Appendix A. Absorption with complex phases and the black-disc limit

A.1 Premises and conventions

A non-relativistic particle of mass m and kinetic energy E = ħ²k²/(2m), with k > 0, meets a fixed target centred on the origin. It arrives along the z axis with speed v = ħk/m. The distance from the centre is r, the scattering angle is θ, and x = cos θ. Stationary states carry the time factor exp(−iEt/ħ), so that exp(ikr) is an outgoing wave. The wave function ψ describes the elastic channel, in which the target stays in its initial state. Absorption means any event that removes the particle from this channel. Three premises are used for the general formulas.

(P1) The interaction is a local, central, spin-independent potential V(r) − iW(r), with V and W real and W ≥ 0.

(P2) V and W are bounded and piecewise continuous, and both vanish for r > R.

(P3) The partial-wave series may be differentiated, integrated and taken to large r term by term.

The Schrödinger equation and the boundary condition that defines the scattering amplitude f are

−(ħ²/2m)∇²ψ + (V − iW)ψ = Eψ,   (A1)

ψ → exp(ikz) + f(θ) exp(ikr)/r   as r → ∞.   (A2)

The probability current is j = (ħ/m) Im(ψ*∇ψ). Multiplying (A1) by ψ* and taking the imaginary part removes the terms in V and E. Since ∇·j = (ħ/m) Im(ψ*∇²ψ), what remains is

∇·j = −(2/ħ) W |ψ|².   (A3)

A positive W is therefore a sink of probability. The incident wave carries the flux v, and the scattered wave carries the radial flux v|f|²/r² at leading order in 1/r. Each cross section is defined as a rate divided by the incident flux:

σ_el = ∫ |f|² dΩ,   σ_abs = −(1/v) ∫ j_r r² dΩ,   σ_tot = σ_el + σ_abs.   (A4)

Here j_r is the radial current of the whole wave function on a sphere of radius r > R. By (A3) and the divergence theorem, σ_abs is the same for every such sphere.

A.2 Radial waves and the complex phase

The problem is symmetric about the z axis, so ψ can be expanded in Legendre polynomials P_l(x). They satisfy P_l(1) = 1, and the integral of P_l P_l′ over the solid angle is 4π/(2l + 1) for l′ = l and zero otherwise. Sums without stated limits run over l = 0, 1, 2, … . Write

ψ = Σ (2l + 1) i^l [u_l(r)/(kr)] P_l(x).   (A5)

Substitution in (A1) gives the radial equation

u_l″ = [l(l + 1)/r² − k² + (2m/ħ²)(V − iW)] u_l.   (A6)

For a bounded potential the regular solution behaves as r^(l+1) at the origin and is unique up to a constant factor. For r > R it obeys the free equation, and at large r it takes the form

u_l → A_l exp(−iφ_l) + B_l exp(iφ_l),   φ_l = kr − lπ/2.   (A7)

Multiply (A6) by u_l* and take the imaginary part. The left side becomes the derivative of Im(u_l* u_l′), because |u_l′|² is real, and the right side becomes −(2m/ħ²)W|u_l|². Integration from the origin, where u_l vanishes, gives for any r > R

Im(u_l* u_l′) = −(2m/ħ²) ∫₀^R W |u_l|² dr = k(|B_l|² − |A_l|²).   (A8)

The last form follows by evaluating the constant left side with (A7), whose cross terms contribute a real quantity to u_l* u_l′. Since W ≥ 0, it follows that |B_l| ≤ |A_l|. If A_l were zero, B_l would be zero too, and u_l would vanish outside the target and hence everywhere. A nontrivial solution thus has A_l ≠ 0, and its normalisation can be chosen to fix A_l.

The choice is dictated by (A2). Rayleigh's expansion of exp(ikz) is (A5) with u_l = kr j_l(kr), where j_l is the spherical Bessel function. At large r this u_l tends to

sin φ_l = (i/2)[exp(−iφ_l) − exp(iφ_l)].

The scattered wave in (A2) is outgoing, so ψ must have the same incoming part as the plane wave. Hence A_l = i/2. Writing B_l = −(i/2)S_l defines the scattering-matrix element S_l:

u_l → (i/2)[exp(−iφ_l) − S_l exp(iφ_l)],   S_l = η_l exp(2iδ_l).   (A9)

The modulus η_l ≥ 0 and the phase shift δ_l are real, and a free wave has S_l = 1. With this normalisation (A8) reads

Im(u_l* u_l′) = −(k/4)(1 − η_l²),   1 − η_l² = [8m/(ħ²k)] ∫₀^R W |u_l|² dr.   (A10)

Therefore 0 ≤ η_l ≤ 1, and 1 − η_l² is the fraction of the incoming flux of wave l that does not come out again. For W = 0 the modulus is 1. For η_l > 0 the two real parameters combine into one complex phase:

S_l = exp[2i(δ_l + iγ_l)],   γ_l = −½ ln η_l ≥ 0.   (A11)

Absorption gives the phase a positive imaginary part. Complete absorption, S_l = 0, is the limit γ_l → ∞, in which δ_l drops out.

A.3 Amplitude and cross sections

Subtract the plane wave from (A5). By (A9) the incoming parts cancel, and each radial function leaves (i/2)(1 − S_l) exp(iφ_l). Because i^l exp(iφ_l) = exp(ikr), comparison with (A2) gives

f(θ) = (i/2k) Σ (2l + 1)(1 − S_l) P_l(x).   (A12)

In the integral of |f|² over angles, orthogonality removes all products of different l. Each remaining term acquires the factor 4π/(2l + 1), so that

σ_el = (π/k²) Σ (2l + 1) |1 − S_l|².   (A13)

For the absorption, insert (A5) in j_r = (ħ/m) Im(ψ* ∂ψ/∂r) and integrate over the sphere. Orthogonality again leaves a single sum. Differentiating the factor 1/r produces a real term, which does not contribute to the imaginary part. The result is

∫ j_r r² dΩ = (ħ/m)(4π/k²) Σ (2l + 1) Im(u_l* u_l′).

With the first relation of (A10) and v = ħk/m, the definition (A4) becomes

σ_abs = (π/k²) Σ (2l + 1)(1 − η_l²).   (A14)

To add the two cross sections, use |1 − S_l|² = 1 − 2η_l cos 2δ_l + η_l². The terms in η_l² cancel:

σ_tot = (2π/k²) Σ (2l + 1)(1 − η_l cos 2δ_l) = (4π/k) Im f(0).   (A15)

The second equality follows from (A12) at x = 1, since the imaginary part of i(1 − S_l) is 1 − η_l cos 2δ_l. This is the optical theorem. The forward elastic amplitude determines the sum of elastic scattering and absorption.

A.4 Bounds for one partial wave

Define g_l = π(2l + 1)/k², which is the area of the ring between the radii l/k and (l + 1)/k. Denote the terms of (A13) and (A14) by σ_el,l and σ_abs,l. From 0 ≤ η_l ≤ 1 and −1 ≤ cos 2δ_l ≤ 1,

0 ≤ σ_abs,l ≤ g_l,   g_l(1 − η_l)² ≤ σ_el,l ≤ g_l(1 + η_l)².   (A16)

A wave that is absorbed at all has η_l < 1, and the lower bound on σ_el,l is then positive. Absorption is thus accompanied by elastic scattering in the same partial wave. At the largest absorption, η_l = 0, the two elastic bounds coincide and σ_el,l = σ_abs,l = g_l. The largest elastic term, 4g_l, requires η_l = 1 and cos 2δ_l = −1, and then the wave suffers no absorption.

The sum of g_l over all l diverges, so a finite bound on σ_abs needs a restriction on the waves that take part. Suppose that η_l = 1 for all l ≥ N. Since 2l + 1 = (l + 1)² − l², the sum of 2l + 1 from l = 0 to N − 1 telescopes to N², and

σ_abs ≤ Σ_{l=0}^{N−1} g_l = πN²/k².   (A17)

Equality holds if and only if S_l = 0 for every l < N, because each term must then reach its own bound.

A.5 The black disc

A classical particle with momentum ħk and angular momentum ħl has the impact parameter l/k. The black-disc model takes the waves with l/k ≤ R to be completely absorbed and all others to be undisturbed. It is a further premise, imposed on the S_l in place of a choice of V and W:

(P4) S_l = 0 for l ≤ kR, and S_l = 1 for l > kR.

Equations (A12) to (A15) depend on the waves through their asymptotic form (A9), so they apply to these S_l. The number N of absorbed waves and an effective radius a are defined by

N = ⌊kR⌋ + 1,   a = N/k,   R < a ≤ R + 1/k,   (A18)

where ⌊kR⌋ is the largest integer not exceeding kR. For l < N both |1 − S_l|² and 1 − η_l² equal 1, and for l ≥ N both vanish. The sums (A13) and (A14) therefore reduce to the sum in (A17):

σ_el = σ_abs = πa²,   σ_tot = 2πa².   (A19)

When kR is an integer, a = R + 1/k, and

σ_el = σ_abs = π(R + 1/k)².   (A20)

For other values of kR, (A20) is an upper bound. In either case (A18) gives

1 < σ_abs/(πR²) ≤ [1 + 1/(kR)]².   (A21)

As kR → ∞, the elastic and absorption cross sections each approach the geometrical area πR², and the total approaches 2πR².

A.6 Angular distribution at finite N

Under (P4) the amplitude (A12) is a finite sum and is purely imaginary:

f(θ) = (i/2k) Σ_{l=0}^{N−1} (2l + 1) P_l(x).   (A22)

Its forward value is f(0) = iN²/(2k) = ika²/2, from which the optical theorem returns 2πa². The recurrence relation (2l + 1)xP_l = (l + 1)P_(l+1) + lP_(l−1) can be rearranged as

(2l + 1)(1 − x)P_l = (l + 1)[P_l − P_(l+1)] − l[P_(l−1) − P_l],

where the last term is absent for l = 0. The right side is a difference of successive members of one sequence. Summing it from l = 0 to N − 1 leaves the final member, so for θ > 0

f(θ) = (iN/2k) [P_(N−1)(x) − P_N(x)]/(1 − x).   (A23)

This form gives the mean deflection. In the integral of (1 − x)|f|², take (1 − x)f from (A23) and f* from (A22). The polynomial P_N is orthogonal to every term of (A22), and P_(N−1) selects the last term, whose angular integral is (2N − 1) × 4π/(2N − 1) = 4π. Hence

∫ (1 − cos θ)|f|² dΩ = πN/k²,   ⟨1 − cos θ⟩ = 1/N,   (A24)

where the average is taken with the weight |f|²/σ_el. Beyond any fixed angle θ₀ > 0, the factor 1 − cos θ is at least 1 − cos θ₀. The elastic cross section for those angles therefore obeys

σ_el(θ > θ₀)/σ_el ≤ 1/[N(1 − cos θ₀)].   (A25)

The right side tends to zero as kR → ∞. Count a particle as transmitted if it remains in the elastic channel and is deflected by less than θ₀. The cross section for removal from the transmitted beam is then σ_abs + σ_el(θ > θ₀), and by (A19), (A21) and (A25) its ratio to πR² tends to 1. The other half of σ_tot lies in a forward cone that narrows as kR grows.

A.7 The Fraunhofer limit

The shape of the forward peak is found by expanding in the momentum transfer ħq, where q = 2k sin(θ/2). Put s = sin(θ/2), so that x = 1 − 2s², and define

y = qa = 2Ns.

The terminating hypergeometric series of the Legendre polynomial is

P_l(1 − 2s²) = Σ_{n=0}^{l} (−1)ⁿ (l + n)! s^(2n)/[(l − n)! (n!)²].   (A26)

Insert this in (A22) and exchange the two finite sums. The coefficient of s^(2n) then contains the sum of (2l + 1)(l + n)!/(l − n)! from l = n to N − 1. To evaluate it, define

T_n(l) = l (l + n)!/[(n + 1)(l − n − 1)!] for l > n,   T_n(n) = 0.

The identity (l + 1)(l + n + 1) − l(l − n) = (n + 1)(2l + 1) shows that

T_n(l + 1) − T_n(l) = (2l + 1)(l + n)!/(l − n)!.

The required sum thus telescopes to T_n(N). The ratio (N + n)!/(N − n − 1)! is the product of the integers from N − n to N + n. Pairing each N − p with N + p gives

T_n(N) = N^(2n+2) c_n/(n + 1),   c_n = Π_{p=1}^{n} (1 − p²/N²),   c_0 = 1.   (A27)

For n ≥ N the product contains a zero factor, so the sum over n may be extended to infinity. Since Ns = y/2, the amplitude becomes

f = (ika²/2) F_N(y),   F_N(y) = Σ_{n=0}^{∞} (−1)ⁿ c_n (y/2)^(2n)/[n!(n + 1)!].   (A28)

With every c_n replaced by 1, this is the power series of 2J₁(y)/y, where J_ν is the Bessel function of the first kind. The error of that replacement can be bounded. For numbers t_p between 0 and 1, the Weierstrass product inequality states that Π(1 − t_p) ≥ 1 − Σt_p. With t_p = p²/N² and the formula for a sum of squares, it gives for n < N

0 ≤ 1 − c_n ≤ n(n + 1)(2n + 1)/(6N²).

The same inequality holds for n ≥ N, where c_n = 0 and the right side is at least 1. Comparing the two series term by term yields

|F_N(y) − 2J₁(y)/y| ≤ [1/(6N²)] Σ_{n=1}^{∞} (2n + 1)(y/2)^(2n)/[(n − 1)! n!].

Splitting 2n + 1 into 2(n − 1) + 3 turns the last sum into 2(y/2)² I₂(y) + 3(y/2) I₁(y), by the power series of the modified Bessel functions I_ν. Therefore

|F_N(y) − 2J₁(y)/y| ≤ [y² I₂(y) + 3y I₁(y)]/(12N²).   (A29)

The numerator is finite and increases with y, so the convergence as N → ∞ is uniform on every bounded interval of y. In this limit (A28) becomes

f ≈ ika² J₁(qa)/(qa).   (A30)

By (A18), a/R tends to 1 as kR → ∞, and at fixed qR the argument qa tends to qR. The amplitude divided by kR² therefore converges to iJ₁(qR)/(qR), that is,

f ≈ iR J₁(qR)/(q/k).   (A31)

This is the black-disc amplitude under (P4), for kR → ∞ at fixed qR. In that limit θ tends to zero and q/(kθ) tends to 1. Because the derivative of yJ₁(y) is yJ₀(y), the right side equals ik ∫₀^R J₀(qb) b db, the Fraunhofer diffraction integral over a disc of radius R with radial coordinate b.

It remains to show that this pattern accounts for the whole elastic cross section. From x = 1 − y²/(2N²), the element of solid angle is dΩ = 2πy dy/N². By (A19) and (A28), the fraction of σ_el scattered into y ≤ y₀ is ½ ∫ F_N² y dy, taken from 0 to y₀. Uniform convergence allows the limit to be taken under the integral. The relations J₀′ = −J₁ and J₁′ = J₀ − J₁/y give (J₀² + J₁²)′ = −2J₁²/y, and so

σ_el(y ≤ y₀)/σ_el → ∫₀^y₀ [2J₁(y)²/y] dy = 1 − J₀(y₀)² − J₁(y₀)².   (A32)

This tends to 1 as y₀ → ∞, in agreement with (A19). The first positive zero of J₁ is y₁ = 3.832, and the central peak inside it holds the fraction 1 − J₀(y₁)² = 0.8378 of the elastic scattering.

A.8 Numerical illustration: electron collection by a gold nanoparticle

Model a gold nanoparticle as a black sphere obeying (P4), with an assumed radius R = 1.5 nm. It is further assumed that the particle is kept neutral, that no force acts outside R (the image force is omitted), and that every absorbed electron is retained. The results below belong to this model. The incident electrons have the given energy E = 10 eV and flux j₀ = 10¹⁸ cm⁻² s⁻¹.

With m the electron mass, k = 16.20 nm⁻¹ and kR = 24.30. By (A18), N = 25 partial waves are absorbed, and a = 1.543 nm. Equation (A19) gives

σ_el = σ_abs = 7.48 nm²,   σ_tot = 15.0 nm².

As (A21) requires, σ_abs lies between πR² = 7.07 nm² and π(R + 1/k)² = 7.66 nm². It exceeds the geometrical area by 5.8 percent.

The table gives the differential cross section |f|², in nm² per steradian, from the finite sum (A22) and from its two limiting forms.

y     θ (degrees)     Sum (A22)     Radius a (A30)     Radius R (A31)
0     0     372.1     372.1     332.2
1     2.29     288.3     288.2     261.0
2     4.58     123.9     123.8     118.1
3     6.88     18.98     19.01     21.35
5     11.5     6.468     6.388     5.359

At each listed angle the form with radius a is closer to the finite sum than the form with radius R. At y = 2, the difference between F_N and 2J₁(y)/y is 2.7 × 10⁻⁴, within the bound 0.0016 set by (A29). The first dark ring of (A30) lies at θ = 2 arcsin[y₁/(2N)] = 8.79°. Integrating the squared modulus of (A22) over the cone inside this angle gives the fraction 0.8381 of σ_el, against the limiting value 0.8378.

The differential cross section |f|² is plotted against θ on a logarithmic scale for R = 1.5 nm and E = 10 eV, from the finite sum (A22) with N = 25 and from its two limiting forms. The form with radius a follows the sum closely through the central peak and the first rings, and drifts from it slowly as the angle grows. The form with radius R is lower in the forward direction and, because R < a, puts the dark rings at larger angles.

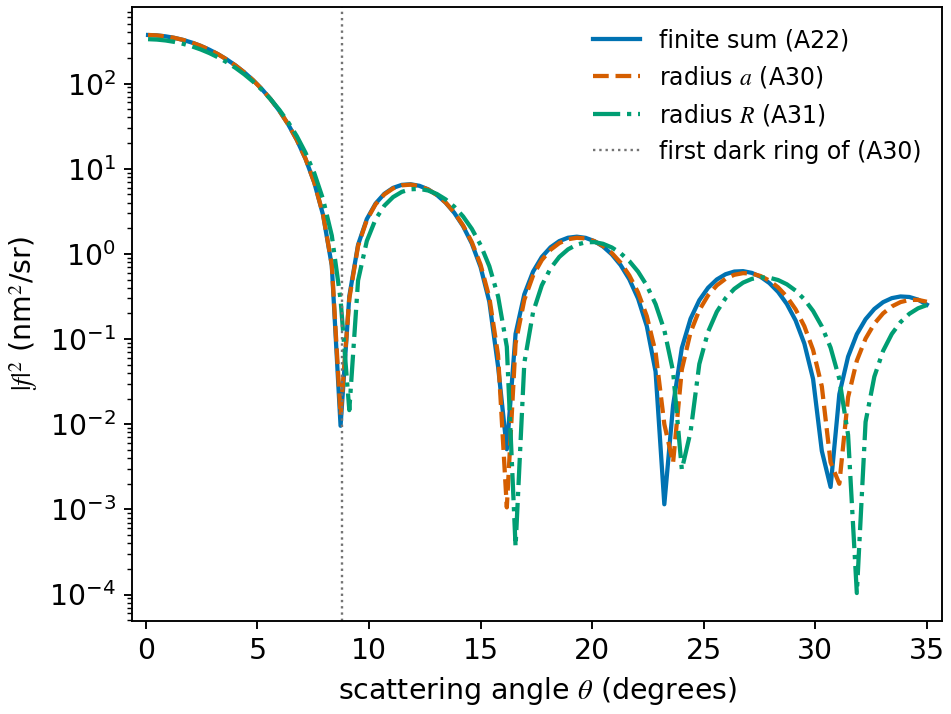

The particle collects electrons at the rate j₀σ_abs = 7.48 × 10⁴ s⁻¹, which is a current of magnitude 1.20 × 10⁻¹⁴ A, and it diffracts an equal number per second. Suppose that each collected electron ends at the Fermi level and leaves the released energy in the particle. That energy is E + Φ, where Φ is the work function. Taking for the whole surface the compiled value Φ = 5.33 eV of Au(111) (Patra 2017), the collected electrons deliver the power j₀σ_abs(E + Φ) = 1.84 × 10⁻¹³ W.